Predissociation widths of the fine-structure levels of a ³Σ⁻ state

We consider a diatomic molecule whose nuclei differ in element or in isotope, so that exchange symmetry removes no levels. A ³Σ⁻ state of such a molecule has three levels, F1, F2 and F3, for each total angular momentum J ≥ 1. We derive the width that each acquires when spin–orbit coupling connects it to a repulsive state, and find what the three widths reveal about that state. At each "Predict", work out your answer before reading on.

1. Conventions and premises

Angular momenta are in units of ħ, and z is the internuclear axis. S is the electron spin and N = J − S; nuclear spin is left out. Λ and Ω are the signed projections on z of the electronic orbital angular momentum and of J. In a ³Σ⁻ state S = 1 and Λ = 0, so Ω equals the spin projection. The minus sign means that the orbital wave function changes sign on reflection in a plane containing the axis.

At fixed J ≥ 1 we use the Hund's case (a) basis |+1⟩, |0⟩, |−1⟩, labelled by Ω, and write x = J(J+1). A width Γ is the full width at half maximum in energy, so the decay rate is Γ/ħ.

Premise 1. One vibrational level of the ³Σ⁻ state is described by

H = B N² + 2λ(S_z² − 2/3),   (1)

with rotational constant B > 0 and spin splitting constant λ. The model has no spin–rotation term. Pure case (b) means λ = 0.

Premise 2. Decay is caused by the spin–orbit operator H_SO = ∑ᵢ aᵢ lᵢ·sᵢ, summed over the electrons, where lᵢ and sᵢ are orbital and spin angular momenta and the scalar aᵢ has the symmetry of the molecule. This operator conserves J and Ω and is unchanged by reflection. Each repulsive state has a definite spin S′ and a definite |Λ′|, and shares the g or u label of the bound state if there is one.

Premise 3. The widths are small compared with the F1–F3 spacing, and the coupling to the continuum is constant over a width. Fermi's golden rule then gives, for a level ψ,

Γ = 2π ∑ₖ |⟨k|H_SO|ψ⟩|²,   (2)

where k runs over the energy-normalized continuum channels.

Premise 4. All spin components of a repulsive state share one radial wave function, and its coupling integral with the bound level is the same for the three levels of a given J.

2. The rotational matrix

Predict: which basis states does N² connect?

Squaring N = J − S gives

N² = J² + S² − 2J_zS_z − (J₊S₋ + J₋S₊).

The first three terms are diagonal and add up to x + 2 − 2Ω². This is x + 2 for Ω = 0 and x for Ω = ±1.

In the molecular frame the components of J commute with those of S and obey commutation rules of reversed sign, so J₊ lowers Ω. We choose phases that make all ladder elements positive. Then J₊S₋ takes |Ω⟩ to |Ω−1⟩ with the factor

√[x − Ω(Ω−1)] √[2 − Ω(Ω−1)],

which equals √(2x) both for Ω = +1 and for Ω = 0. The term J₋S₊ is its adjoint. Thus N² connects |0⟩ to each of |+1⟩ and |−1⟩ with the element −√(2x).

Because these two elements are equal, we form

|s⟩ = (|+1⟩ + |−1⟩)/√2,   |a⟩ = (|+1⟩ − |−1⟩)/√2.

The two contributions cancel for |a⟩ and add for |s⟩. So |a⟩ is an eigenstate of N² with eigenvalue x, and the remaining block is

⟨0|N²|0⟩ = x + 2,   ⟨s|N²|s⟩ = x,   ⟨0|N²|s⟩ = −2√x.   (3)

3. The case (b) levels

Predict: which eigenvalues must this block have if N results from coupling J with a spin of 1?

The allowed values are N = J − 1, J and J + 1, with eigenvalues N(N+1). The state |a⟩ has taken N = J, which leaves J(J−1) and (J+1)(J+2). To confirm this, note that the block has mean diagonal element x + 1 and eigenvalues

x + 1 ± √(1 + 4x) = x + 1 ± (2J + 1),

which are the two expected numbers. We name the levels in order of increasing energy: F1 has N = J − 1, F2 has N = J, and F3 has N = J + 1.

Write F1 as c₀|0⟩ + cₛ|s⟩. The first row of the eigenvalue equation reads

[x + 2 − J(J−1)]c₀ = 2√x cₛ.

The bracket equals 2(J+1), so c₀/cₛ = √[J/(J+1)]. Normalizing, and taking F3 orthogonal to F1, we obtain

|F1⟩ = √[J/(2J+1)] |0⟩ + √[(J+1)/(2J+1)] |s⟩,
|F2⟩ = |a⟩,
|F3⟩ = √[(J+1)/(2J+1)] |0⟩ − √[J/(2J+1)] |s⟩.

Define the Ω = 1 weight w of a level as its total probability of having Ω = +1 or −1. Squaring the coefficients gives

w(F1) = (J+1)/(2J+1),   w(F2) = 1,   w(F3) = J/(2J+1).   (4)

The Ω = 0 weights are the complements 1 − w, namely J/(2J+1), 0 and (J+1)/(2J+1).

4. From weights to widths

Predict: F1 and F3 are superpositions with opposite relative signs. Do their Ω = 0 and Ω = 1 parts interfere in the decay?

They do not. Label the channels in (2) by their signed Ω. Since H_SO conserves Ω, each channel receives amplitude from a single basis state, and no cross term arises when that amplitude is squared. The width is therefore the sum of the widths of the basis states, each multiplied by its probability.

Call the width of |0⟩ Γ₀. Reflection interchanges |+1⟩ and |−1⟩ and leaves H_SO unchanged, so these two states have a common width Γ₁. By Premise 4 the same Γ₀ and Γ₁ serve all three levels of one J, and

Γ = wΓ₁ + (1 − w)Γ₀.   (5)

Rotation may mix the spin components of the repulsive state. Because they share one radial function, this is a unitary change of channel basis, which leaves the sum in (2) unchanged.

The equality of the widths of |+1⟩ and |−1⟩ also cancels the cross term between |s⟩ and |a⟩. Decay thus does not mix F2 with the other two levels, and Premise 3 needs no condition on its distance from them.

Inserting (4) into (5) gives the case (b) widths:

Γ(F1) = [(J+1)Γ₁ + JΓ₀]/(2J+1),
Γ(F2) = Γ₁,
Γ(F3) = [JΓ₁ + (J+1)Γ₀]/(2J+1).   (6)

As J grows, the ratios Γ(F1)/Γ(F2) and Γ(F3)/Γ(F2) both tend to (1 + ρ)/2, where ρ = Γ₀/Γ₁ and Γ₁ ≠ 0.

5. Which repulsive states couple, and how

Predict: can a ¹Π state take flux from |0⟩? Can a ³Σ⁺ state, which does have an Ω = 0 component?

H_SO is a scalar product of a vector in spin space and a vector in orbital space. The spin vector connects S = 1 to S′ = 0, 1 or 2. The orbital vector connects Λ = 0 to Λ′ = 0 or ±1. Its z component, which is responsible for Λ′ = 0, changes sign on reflection, so it connects Σ⁻ to Σ⁺ and not to Σ⁻. Six candidates remain: singlet, triplet and quintet Σ⁺ and Π.

To conserve Ω, the spin projection must change by q = −Λ′. The Wigner–Eckart theorem, applied to the spin, makes the matrix element the product of two factors. One is the Clebsch–Gordan coefficient ⟨1 Ω; 1 q|S′ Ω+q⟩. The other contains the orbital and radial integrals and is independent of Ω; by reflection symmetry it has the same magnitude for Λ′ = +1 and −1. The squared coefficients for coupling two unit angular momenta are:

(Ω, q)              S′ = 0    S′ = 1    S′ = 2
(0, 0)              1/3       0         2/3
(1, 0), (0, ±1)     0         1/2       1/2
(1, −1)             1/3       1/2       1/6
(1, 1)              0         0         1

For a Σ⁺ state q = 0, so Γ₀ is proportional to the entry (0, 0) and Γ₁ to the entry (1, 0). For a Π state we add the channels q = +1 and −1: Γ₀ takes (0, 1) plus (0, −1), and Γ₁ takes (1, 1) plus (1, −1). Apart from one common factor in each row, the results and their large-J patterns from (6) are:

State    Γ₀     Γ₁     ρ            F1 : F2 : F3 at large J
¹Σ⁺      1/3    0      undefined    1 : 0 : 1
³Σ⁺      0      1/2    0            1/2 : 1 : 1/2
⁵Σ⁺      2/3    1/2    4/3          7/6 : 1 : 7/6
¹Π       0      1/3    0            1/2 : 1 : 1/2
³Π       1      1/2    2            3/2 : 1 : 3/2
⁵Π       1      7/6    6/7          13/14 : 1 : 13/14

Both questions have the answer no. A ¹Π state has no Ω = 0 component, and for ³Σ⁺ the coefficient ⟨1 0; 1 0|1 0⟩ vanishes. Either continuum couples to Ω = ±1 alone. Under Premises 1 to 4 with λ = 0, the widths of three levels of equal J are then in the ratios

Γ(F1) : Γ(F2) : Γ(F3) = (J+1)/(2J+1) : 1 : J/(2J+1),   (7)

which tend to 1/2 : 1 : 1/2.

Predict: does the pattern identify the repulsive state?

By (6) the pattern fixes the proportion Γ₀ : Γ₁ and nothing more. If a single repulsive state acts, this singles out ¹Σ⁺, ⁵Σ⁺, ³Π or ⁵Π, but it cannot separate ¹Π from ³Σ⁺. If several act, their channels add in (2), and a ¹Π state together with a ¹Σ⁺ state can produce any positive ρ.

6. The opposite limit, case (c)

Predict: let λ grow until it dominates the rotational coupling. Which level loses its Ω = 1 weight?

The second term of (1) adds −4λ/3 to the energy of |0⟩ and 2λ/3 to those of |s⟩ and |a⟩. F2 remains |a⟩. Define

δ = λ − B,   b = 2B√x,   D = √(δ² + b²).

By (3), the block of H has mean diagonal element B(x+1) − λ/3. Measured from this mean, the diagonal elements are −δ for |0⟩ and +δ for |s⟩, and the off-diagonal element is −b. F1 and F3 therefore lie at −D and +D, with F2 between them at +δ.

For F1 the first row gives (D − δ)c₀ = b cₛ. Using b² = (D − δ)(D + δ), we find cₛ²/c₀² = (D − δ)/(D + δ). Normalization and orthogonality then give

w(F1) = (D − δ)/(2D),   w(F3) = (D + δ)/(2D).   (8)

At λ = 0 we have δ = −B and D = B(2J+1), and (8) returns to (4). For λ > B we have D > δ > 0, so

w(F1) = b²/[2D(D + δ)] < B²x/δ².

As b/δ tends to zero, F1 becomes a pure Ω = 0 level, while F2 and F3 become the Ω = 1 pair. This is case (c), in which |Ω| labels the levels in place of N. Equation (5) did not use λ = 0, so the widths tend to Γ₀, Γ₁ and Γ₁. A ¹Π or ³Σ⁺ continuum now gives the pattern 0 : 1 : 1.

Predict: is there a combination of widths that does not depend on λ?

The two weights in (8) add up to 1. Hence (5) gives Γ(F1) + Γ(F3) = Γ₀ + Γ₁, and with Γ(F2) = Γ₁ ≠ 0,

ρ = [Γ(F1) + Γ(F3)]/Γ(F2) − 1.   (9)

This holds for every λ under Premises 1 to 4.

7. Numerical illustration: a model of the Se₂ B state

We model the B state of Se₂ as a ³Σ⁻ level near case (c). The nuclear masses are given as 78 and 80 amu; since the nuclei differ, exchange symmetry removes no levels. We assume a bond length r = 0.24 nm, a constant λ = 40 cm⁻¹ and a single ¹Π continuum with Γ₁ = 0.01 cm⁻¹, energies being quoted as wavenumbers. The results belong to this model and are not measured properties of Se₂.

With the reduced mass μ = 39.5 amu, the rotational constant is B = ħ/(4πcμr²) = 0.0741 cm⁻¹, and δ = 39.93 cm⁻¹. The F1–F3 spacing 2D exceeds 2δ, so Γ₁ is less than a thousandth of it, in keeping with Premise 3.

Predict: at J = 50, b/δ is 0.187. Is the pattern closer to 1/2 : 1 : 1/2 or to 0 : 1 : 1?

Since Γ₀ = 0, the ratios Γ/Γ(F2) are the weights (8). The last two columns give the case (b) ratios (7) for comparison.

J      F1, model    F3, model    F1, case (b)    F3, case (b)
10     0.00038      0.99962      0.524           0.476
50     0.00856      0.99144      0.505           0.495
100    0.03154      0.96846      0.502           0.498

All three rows are closer to 0 : 1 : 1. At J = 50 the widths of F1, F2 and F3 are 8.56 × 10⁻⁵, 0.01 and 0.00991 cm⁻¹.

Reading these widths with the case (b) formula for F1 in (6) would give

ρ = [(2J+1)Γ(F1)/Γ(F2) − (J+1)]/J = −1.00,

a negative value that no pair of widths can have. Equation (9) gives ρ = 0. For a single repulsive state, this narrows the six candidates to ¹Π and ³Σ⁺, just as the pattern 1/2 : 1 : 1/2 does in case (b).

The weights (8) join these two patterns, as the plot of Γ/Γ(F2) against λ shows for Γ₀ = 0 and B = 0.0741 cm⁻¹. The F1 and F3 widths move from about half the F2 width toward 0 and the full F2 width as δ passes b, which is 1.55 cm⁻¹ at J = 10 and 7.48 cm⁻¹ at J = 50, so the model value λ = 40 cm⁻¹ lies on the case (c) side for both. At each J the two curves add up to 1 throughout, which is why (9) gives ρ = 0 whatever the value of λ.

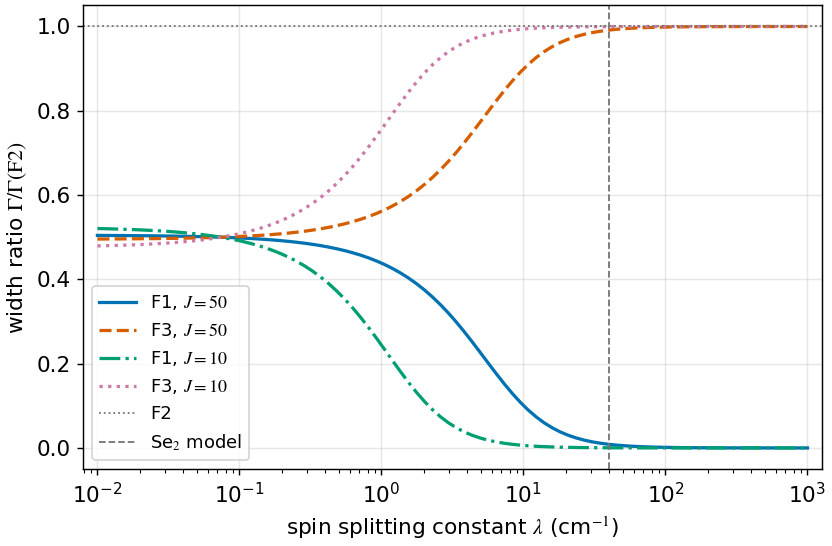

